Growth-limited lifetime of a line with a void under a via

Result

A void is present from the start under the via at the cathode end of a metal line. Failure occurs when the void has grown by a length L_c. With no back-stress,

t_f = L_c k T / (D_eff e Z* ρ j).

At fixed T, D_eff, Z*, ρ and L_c this gives t_f ∝ j⁻¹: the current exponent is 1.

Setting and conventions

- The x axis lies along the electron flow, from the via end into the line. The line has constant cross-section A.
- At time t the void fills 0 < x < L(t) over the whole cross-section, and its front is flat. L(0) = L₀. Failure is declared at L = L₀ + L_c, so L_c is the growth, not the total length.
- A barrier under the via passes electrons and blocks metal atoms. A conducting liner carries the current past the void.
- j > 0 is the magnitude of the current density in the intact metal, held constant. ρ is the resistivity of that metal.
- e > 0 is the elementary charge. Z* > 0 is the magnitude of the effective charge number. The net force on an atom points along the electron flow, +x, and has the size F = e Z* ρ j.
- Ω is the volume per atom, so the atomic concentration is C = 1/Ω.
- D_eff is the diffusivity averaged over all atoms of the cross-section. For parallel paths i with atom fractions f_i, D_eff = Σ f_i D_i. All paths share the same Z*.
- k is the Boltzmann constant.

Route 1: continuum flux and volume balance

Step 1, mobility. Let M be the drift velocity per unit force. Take a dilute set of marked atoms with concentration c, under a conservative test force F with potential energy −Fx. Their flux is

J_m = −D ∂c/∂x + M F c.

In thermal equilibrium c ∝ exp(Fx/kT) and J_m = 0. Since ∂c/∂x = (F/kT) c,

M = D/(kT).

This mobility, averaged over the paths, is assigned to all atoms of the metal and to the electron-wind force: M = D_eff/(kT).

Step 2, flux. Let σ be the hydrostatic stress, positive in tension. The chemical potential of an atom is μ = μ₀ − Ωσ, so stress adds the force −∂μ/∂x = Ω ∂σ/∂x. The atomic flux is

J = (C D_eff/kT) (F + Ω ∂σ/∂x).

Compression built up downstream makes ∂σ/∂x negative and opposes the wind. This is the back-stress.

Step 3, no back-stress. Let the metal start at σ = 0. Let the void surface be stress-free, and let the far end of the line open into a stress-free metal reservoir. Then σ = 0 gives the uniform flux

J = C D_eff F/(kT).

A uniform flux accumulates no atoms anywhere in the metal, so σ = 0 persists and the solution is consistent.

Step 4, balance. Choose a fixed plane x = X ahead of the void front throughout the growth. The metal between front and plane holds

N = C A (X − L)

atoms. None arrive through the via, and A J leave per unit time through the plane:

dN/dt = −C A dL/dt = −A J.

Hence

dL/dt = J/C = D_eff F/(kT) = D_eff e Z* ρ j/(kT).

The void front moves at the drift velocity of the atoms. A and Ω have cancelled.

Step 5, lifetime. The velocity depends on neither L nor t. Integration from L₀ to L₀ + L_c gives

t_f = L_c k T/(D_eff e Z* ρ j).

Numbers for a model line. Conditions: T = 573 K, j = 2 × 10¹⁰ A/m², L₀ = 20 nm, L_c = 100 nm. Assumed parameters: Z* = 1, ρ = 4 × 10⁻⁸ Ω m, D_eff = 10⁻¹⁷ m²/s. Then

- force on an atom: F = 1.28 × 10⁻¹⁶ N
- front velocity: 0.583 nm per hour
- lifetime: t_f = 171 hours

At half the current density the lifetime is 343 hours; at twice the current density it is 85.7 hours. These are results of the model line, since they rest on assumed parameters.

Route 2: counting hops to a first passage

This route uses neither a flux law nor a drift velocity. It counts single atoms and asks for the mean time until enough have left.

Step 1, hop rates. Atoms hop along x between layers a distance a apart. Without a force, each atom hops forward at the average rate Γ and backward at the same rate. Its mean square displacement is then 2Γa²t. Setting this equal to 2D_eff t gives

Γ = D_eff/a².

The force does the work Fa in a forward hop. With the saddle point halfway, the forward barrier falls by Fa/2 and the backward barrier rises by Fa/2. With

u = Fa/(2kT),

the rates become Γ exp(u) and Γ exp(−u).

Step 2, count. Place a plane between two layers, ahead of the void front throughout the growth. Each layer holds Aa/Ω atoms. Let n be the net number of atoms that have crossed the plane forward. It rises by 1 at the rate p and falls by 1 at the rate q:

p = (Aa/Ω)(D_eff/a²) exp(u)
q = (Aa/Ω)(D_eff/a²) exp(−u)

Without back-stress these rates do not depend on n. The metal between void and plane keeps its density, so each net crossing lengthens the void by Ω/A. Failure is the first time that n reaches

N_c = A L_c/Ω,

taken as a whole number.

Step 3, time for one net atom. Let τ₁ be the time from a count n to the first arrival at n + 1. Define Φ(s) = ⟨exp(−sτ₁)⟩ for s > 0. The wait for the next hop is exponentially distributed with rate p + q, which contributes the factor (p + q)/(p + q + s). Then there are two cases:

- With probability p/(p + q) the hop is forward and the stage is complete.
- With probability q/(p + q) the hop is backward and two independent stages remain, which contribute Φ².

Therefore

(p + q + s) Φ = p + q Φ².

At Φ = 1 the polynomial qΦ² − (p + q + s)Φ + p equals −s < 0, so 1 lies between its two roots. Since Φ < 1, the smaller root applies:

Φ = [p + q + s − √((p + q + s)² − 4pq)]/(2q).

For p > q this tends to 1 as s → 0, so the next count is reached with certainty. The mean follows from the slope at s = 0. Differentiating the quadratic equation and setting Φ = 1, s = 0 gives (q − p) Φ′ = 1, so

⟨τ₁⟩ = −Φ′(0) = 1/(p − q).

Step 4, mean lifetime. Reaching N_c takes N_c successive stages, each with this mean:

⟨t_f⟩ = N_c/(p − q)
= (A L_c/Ω) / [(A D_eff/(Ωa)) · 2 sinh u]
= L_c a/(2 D_eff sinh u).

Step 5, small work per hop. Write the mean as

⟨t_f⟩ = [L_c k T/(D_eff F)] · (u/sinh u).

As u → 0 the last factor tends to 1, with leading deviation −u²/6. Inserting F = e Z* ρ j,

⟨t_f⟩ → L_c k T/(D_eff e Z* ρ j).

The hop length a has dropped out, and the result of Route 1 is recovered.

The current exponent can be read off before the limit. Since u ∝ j,

−d ln⟨t_f⟩/d ln j = u coth u,

which tends to 1 as u → 0.

Numbers for the same model line. The cross-section is 100 nm by 200 nm. Further assumed parameters are Ω = 0.012 nm³ and a = 0.25 nm. Then

- work parameter: u = 2.03 × 10⁻⁶
- net atoms to be removed: N_c = 1.67 × 10⁸
- mean lifetime from N_c/(p − q): 171 hours

What each route assumes

Both routes

- The void spans the cross-section from the start, so no nucleation time enters.
- No atoms are supplied through the via.
- T, A, j, ρ, Z* and D_eff stay constant during growth.
- Back-stress is absent.
- Each atom lost from the metal adds the volume Ω to the void.

Route 1

- Drift is linear in the force.
- The mobility of marked atoms holds for all atoms, so correlations between jumps are left out.
- The wind force acts on the drift like a conservative force of the same size.
- The void surface is stress-free, with capillary stress left out.
- The lifetime is deterministic.

Route 2

- Hops are independent, with rates unaffected by earlier hops. The layers beside the plane are restored to their usual occupation before the next hop.
- The saddle point lies halfway, and u ≪ 1.
- The count n has no lower bound, although the void cannot become shorter than zero.

The last premise can be tested within the model. Let r be the probability that the count ever falls one below its present value. The first hop gives

(p + q) r = q + p r².

The roots are 1 and q/p. The forward drift makes r < 1, so r = q/p = exp(−2u). Closing the initial void requires N₀ = A L₀/Ω net backward crossings, which has the probability exp(−2uN₀) = 2.31 × 10⁻⁵⁹.

How the exponent depends on the shared premises

Back-stress. Let a stress gradient of constant size g oppose the wind, independent of j. The driving force becomes F − Ωg. With j_b = Ωg/(e Z* ρ) and j > j_b,

t_f = L_c k T/[D_eff e Z* ρ (j − j_b)]
−d ln t_f/d ln j = j/(j − j_b).

The exponent exceeds 1 for j_b > 0 and returns to 1 for j_b → 0. The premise is thus Ωg ≪ F. In the model line, g must be small compared with F/Ω = 10.7 MPa per µm.

Without back-stress the lifetime follows a straight line of slope −1 on logarithmic axes, while a constant back-stress lengthens the lifetime and steepens the curve, most strongly at low j. The curves show t_f against j for the model line with j_b = 0, 2 × 10⁹ and 5 × 10⁹ A/m². Held fixed are T = 573 K, L_c = 100 nm, Z* = 1, ρ = 4 × 10⁻⁸ Ω m and D_eff = 10⁻¹⁷ m²/s.

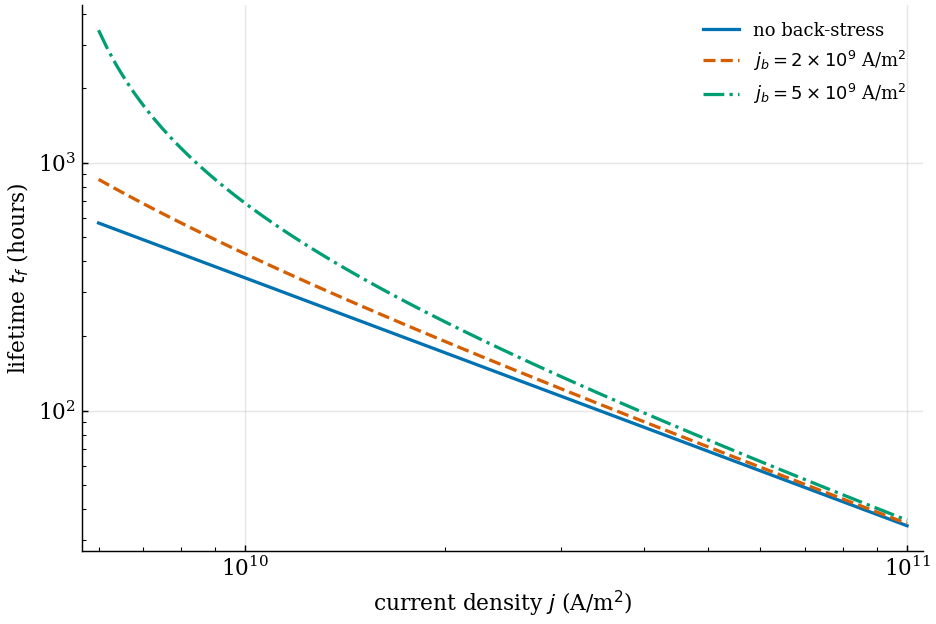

Self-heating. Let T depend on j, with D_eff = D₀ exp(−Q/kT) and constant D₀, Q, ρ and Z*. Then t_f ∝ T exp(Q/kT)/j, and

−d ln t_f/d ln j = 1 + (Q/kT − 1) d ln T/d ln j.

For Q > kT and a temperature that rises with j, the apparent exponent exceeds 1. Comparing lifetimes at the same metal temperature removes this term and leaves t_f ∝ j⁻¹.